# Why do the Slater, Dugdale-MacDonald and free-volume Grüneisen parameters differ at zero pressure?

**Question.** I have a static energy curve $E(V)$ for a model wiring metal with an assumed $B'_0=$ 4, and I need its vibrational free energy as a function of volume. Three recipes are offered, which replace $B$ in the Debye temperature by $B-\tfrac{2t}{3}P$ with $t=0,1,2$. At $P=0$ the extra term vanishes, yet the three Grüneisen parameters are different. Where do the recipes come from, what are the three values, and how much does the choice matter?

---

## Answer

The extra term vanishes at $P=0$, but its volume derivative does not, and $\gamma$ is a derivative. The result is

$$\gamma_t=\frac{B'_0}{2}-\frac16-\frac t3 ,\qquad t=0,1,2 .$$

The derivation follows.

### 1. Conventions

All extensive quantities are per atom. $V$ is the atomic volume, $M$ the atomic mass, and $E(V)$ the static lattice energy. Then

$$P=-\frac{dE}{dV},\qquad B=-V\frac{dP}{dV},\qquad B'=\frac{dB}{dP},$$

so these three quantities belong to the static lattice. A subscript 0 marks the volume $V_0$ where $P=0$, and $B_0>0$.

The vibrations are harmonic at each volume, with frequencies $\omega_i=s_i\,k_B\theta(V)/\hbar$. The numbers $s_i$ do not depend on $V$, so one temperature $\theta$ carries the whole volume dependence. Define

$$\gamma=-\frac{d\ln\theta}{d\ln V}.$$

**What $\gamma$ does to the free energy.** A harmonic oscillator has the free energy $k_BT\ln[2\sinh(\hbar\omega/2k_BT)]$, zero-point energy included. The sum over modes therefore has the form $F_{vib}=k_BT\,g(y)$ with $y=\theta/T$. The vibrational energy is

$$U_{vib}=F_{vib}-T\frac{\partial F_{vib}}{\partial T}=k_B\theta\,g'(y),$$

and the vibrational pressure is

$$P_{vib}=-\frac{\partial F_{vib}}{\partial V}=-k_B\,g'(y)\frac{d\theta}{dV}=\frac{\gamma\,U_{vib}}{V}.$$

So a model for $\theta(V)$ fixes how the vibrations push on the volume.

### 2. Slater, $t=0$: sound waves with a fixed Poisson ratio

Premises: the solid is an isotropic elastic medium with density $\rho=M/V$, its waves obey $\omega=vk$ up to a common Debye cutoff, and its Poisson ratio $\nu$ is independent of volume, with $-1<\nu<\tfrac12$. The moduli $B$ and $G$ are those that govern small stress increments at the pressure in question, so that

$$\rho v_l^2=B+\tfrac43G,\qquad \rho v_t^2=G .$$

The Poisson ratio ties $G$ to $B$:

$$G=\frac{3(1-2\nu)}{2(1+\nu)}B
\quad\Rightarrow\quad
\rho v_l^2=\frac{3(1-\nu)}{1+\nu}B .$$

Both speeds are thus fixed multiples of $\sqrt{B/\rho}$.

The cutoff $\omega_D$ follows from counting three modes per atom:

$$\int_0^{\omega_D}\frac{V\omega^2}{2\pi^2}\left(\frac1{v_l^3}+\frac2{v_t^3}\right)d\omega=3
\quad\Rightarrow\quad
\omega_D=\left(\frac{6\pi^2}{V}\right)^{1/3}v_D,\qquad \frac3{v_D^3}=\frac1{v_l^3}+\frac2{v_t^3}.$$

Inserting the two speeds gives $v_D=f(\nu)\sqrt{B/\rho}$ with

$$f(\nu)=\left\{\frac{3}{\left[\frac{1+\nu}{3(1-\nu)}\right]^{3/2}+2\left[\frac{2(1+\nu)}{3(1-2\nu)}\right]^{3/2}}\right\}^{1/3}.$$

Now write $V=\tfrac{4\pi}{3}r_{ws}^3$, where $r_{ws}$ is the Wigner-Seitz radius. The cutoff wave number contributes $r_{ws}^{-1}$ and the density contributes $r_{ws}^{3/2}$, so

$$\theta=\frac{\hbar\omega_D}{k_B}=\left(\frac{9\pi}{2}\right)^{1/3}\left(\frac{4\pi}{3}\right)^{1/2}f(\nu)\,\frac{\hbar}{k_B}\sqrt{\frac{r_{ws}B}{M}} .$$

At fixed $\nu$ and $M$ this means

$$\theta\propto V^{1/6}B^{1/2}.$$

### 3. The lattice behind $t=1$ and $t=2$

The other two recipes follow from a face-centred cubic crystal whose energy is a sum of pair energies $\phi(d)$ between nearest neighbours at distance $d$. Each atom has twelve neighbours and each bond is shared by two atoms, so

$$E=6\phi(d),\qquad V=\frac{d^3}{\sqrt2}.$$

**First derivative.** Since $dV/dd=3d^2/\sqrt2$, the definition of $P$ gives

$$P=-\frac{6\phi'}{3d^2/\sqrt2}
\quad\Rightarrow\quad
\phi'=-\frac{d^2}{2\sqrt2}P .$$

**Second derivative.** From $V\propto d^3$ we have $\frac d3\frac{dP}{dd}=V\frac{dP}{dV}=-B$. Differentiating $\phi'$ then yields

$$\phi''=-\frac{1}{2\sqrt2}\left(2dP+d^2\frac{dP}{dd}\right)=\frac{3d}{2\sqrt2}\left(B-\frac23P\right).$$

**Energy of a displaced bond.** Let the neighbour sit at $d\,\mathbf n$, with $\mathbf n$ a unit vector, and displace the central atom by $\mathbf u$. To second order,

$$\phi(|d\mathbf n-\mathbf u|)=\phi-\phi'\,\mathbf n\cdot\mathbf u+\frac12\left[\phi''(\mathbf n\cdot\mathbf u)^2+\frac{\phi'}{d}\left(u^2-(\mathbf n\cdot\mathbf u)^2\right)\right].$$

The $\phi''$ term is the stiffness against stretching. The $\phi'/d$ term is the stiffness against sideways motion, and it comes from the tension or compression already in the bond.

### 4. Dugdale-MacDonald, $t=1$: stretching stiffness alone

Premise: the restoring forces come from the stretching term alone. The equations of motion are then

$$M\ddot{\mathbf u}_i=-\phi''\sum_{\mathbf n}\mathbf n\,\left[\mathbf n\cdot(\mathbf u_i-\mathbf u_{i+\mathbf n})\right].$$

The bond directions $\mathbf n$ do not change under uniform compression, and neither do the wave vectors measured in units of $1/d$. Hence every mode has $M\omega^2=\lambda\phi''$ with a volume-independent number $\lambda$, and

$$\theta\propto\sqrt{\phi''}\propto\left[d\left(B-\tfrac23P\right)\right]^{1/2}\propto V^{1/6}\left(B-\tfrac23P\right)^{1/2}.$$

### 5. Free volume, $t=2$: one atom in the cage of its neighbours

Premise: each atom vibrates while its twelve neighbours stay fixed, and both stiffness terms are kept. The terms linear in $\mathbf u$ cancel because the neighbours come in opposite pairs. For the twelve face-centred cubic directions, $\sum_{\mathbf n}(\mathbf n\cdot\mathbf u)^2=4u^2$, so the sum of the quadratic terms is

$$\frac12\left[4\phi''+\frac{\phi'}{d}(12-4)\right]u^2=\frac{\kappa}{2}u^2,\qquad \kappa=4\left(\phi''+\frac{2\phi'}{d}\right).$$

Inserting $\phi'$ and $\phi''$ from Section 3,

$$\phi''+\frac{2\phi'}{d}=\frac{3d}{2\sqrt2}\left(B-\frac23P\right)-\frac{d}{\sqrt2}P=\frac{3d}{2\sqrt2}\left(B-\frac43P\right).$$

With $M\omega^2=\kappa$ this gives

$$\theta\propto V^{1/6}\left(B-\tfrac43P\right)^{1/2}.$$

### 6. One formula and its derivative

The three results combine into

$$\boxed{\;\theta\propto V^{1/6}\left[-V\frac{dP}{dV}-\frac{2t}{3}P\right]^{1/2},\qquad t=0,1,2\;}$$

wherever the bracket is positive. Taking the logarithmic derivative,

$$\gamma_t=-\frac16-\frac12\,\frac{1}{B-\frac{2t}3P}\,\frac{d}{d\ln V}\left(B-\frac{2t}{3}P\right).$$

Two derivatives are needed:

$$\frac{dP}{d\ln V}=-B,\qquad \frac{dB}{d\ln V}=B'\frac{dP}{d\ln V}=-BB'.$$

Therefore

$$\gamma_t(V)=-\frac16+\frac{B\left(B'-\frac{2t}{3}\right)}{2\left(B-\frac{2t}{3}P\right)} .$$

At $P=0$ the factor $B$ cancels:

$$\boxed{\;\gamma_t=\frac{B'_0}{2}-\frac16-\frac t3\;}$$

| Recipe | $t$ | $\gamma$ at $P=0$ |
|---|---|---|
| Slater | 0 | $B'_0/2-1/6$ |
| Dugdale-MacDonald | 1 | $B'_0/2-1/2$ |
| Free volume | 2 | $B'_0/2-5/6$ |

This answers the puzzle. The term $-2tP/3$ is zero at $V_0$, but its derivative with respect to $\ln V$ is $+2tB_0/3$. It makes the bracket fall more slowly on expansion, and each step in $t$ lowers $\gamma$ by $1/3$, whatever $B'_0$ is.

**A check with harmonic bonds.** Take $\phi=\tfrac12k(d-d_0)^2$. Its $\phi''$ is constant, so the stretching frequencies cannot depend on volume and $\gamma_1$ must vanish. From Section 3, $P=-2\sqrt2\,k(d-d_0)/d^2$, and

$$B=-\frac d3\frac{dP}{dd}=\frac{2\sqrt2\,k}{3}\,\frac{2d_0-d}{d^2}.$$

At $d=d_0$ the derivatives are $dB/dd=dP/dd=-2\sqrt2\,k/d_0^2$, so $B'_0=1$. The boxed formula then gives $\gamma_1=0$, as required.

### 7. Numbers for the model wiring metal

With the assumed $B'_0=$ 4, the zero-pressure values are $\gamma_0=$ 1.83, $\gamma_1=$ 1.50 and $\gamma_2=$ 1.17.

To see the effect on the free energy, let the metal expand to $V/V_0=$ 1.03 at $T=$ 600 K. The other parameters are assumed as well: $B_0=$ 140 GPa, $r_{ws}=$ 1.4 Å at $V_0$, $M=$ 60 amu and $\nu=$ 0.33.

**Debye temperature at $V_0$.** The Slater expression of Section 2 gives $f(\nu)=$ 0.694 and $\theta_0=$ 368 K. I use this same $\theta_0$ for all three recipes, so that they differ in their volume dependence alone.

**Equation of state.** Assume that $B'$ keeps the value $B'_0$ between the two volumes. Then $dP/d\ln V=-(B_0+B'_0P)$, which integrates to

$$\frac{P}{B_0}=\frac{(V/V_0)^{-B'_0}-1}{B'_0},\qquad \frac{B}{B_0}=\left(\frac{V}{V_0}\right)^{-B'_0}.$$

The static pressure at the expanded volume is −3.90 GPa, and the bulk modulus there is 124 GPa. The Debye temperature follows from

$$\frac{\theta}{\theta_0}=\left(\frac{V}{V_0}\right)^{1/6}\left[\frac{B-\frac{2t}{3}P}{B_0}\right]^{1/2}.$$

**Free energy.** Assume the Debye distribution of frequencies for all three recipes. With $s=\omega/\omega_D$ there are $9s^2\,ds$ modes per atom in the interval $ds$, so

$$F_{vib}=9k_BT\int_0^1 s^2\ln\left[2\sinh\frac{s\theta}{2T}\right]ds .$$

The change $\Delta F_{vib}=F_{vib}(V)-F_{vib}(V_0)$ is then:

| Recipe | $\gamma$ at $P=0$ | $\theta(V)$ in K | $\Delta F_{vib}$ in meV per atom |
|---|---|---|---|
| Slater | 1.83 | 349 | −8.56 |
| Dugdale-MacDonald | 1.50 | 352 | −6.92 |
| Free volume | 1.17 | 356 | −5.32 |

In this model the Slater recipe rewards the expansion most and the free-volume recipe least. The choice between them shifts the free energy of the expanded metal by 3.23 meV per atom.

The Slater, Dugdale-MacDonald and free-volume recipes are compared here through $\Delta F_{vib}$ as a function of $V/V_0$, with $T=$ 600 K, $B'_0=$ 4 and $\theta_0=$ 368 K held fixed. The three curves meet at $V_0$, where $P=0$, but they cross there with different slopes. The Slater curve is the steepest and the free-volume curve the flattest, so the recipes separate on compression as well as on expansion.

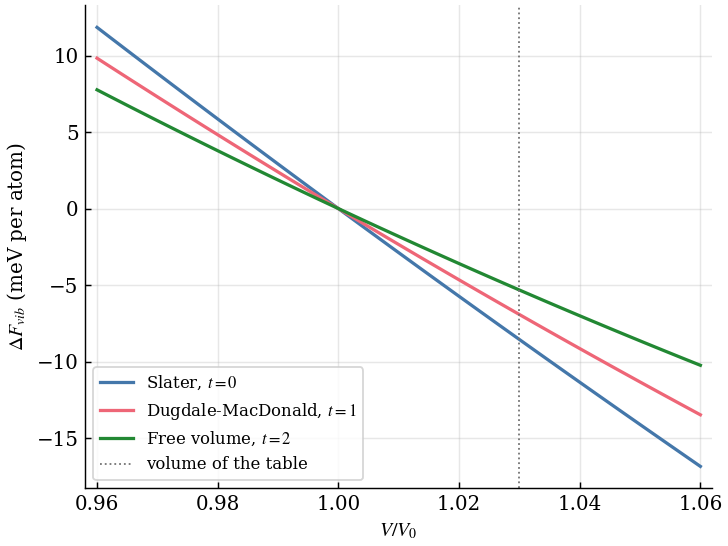

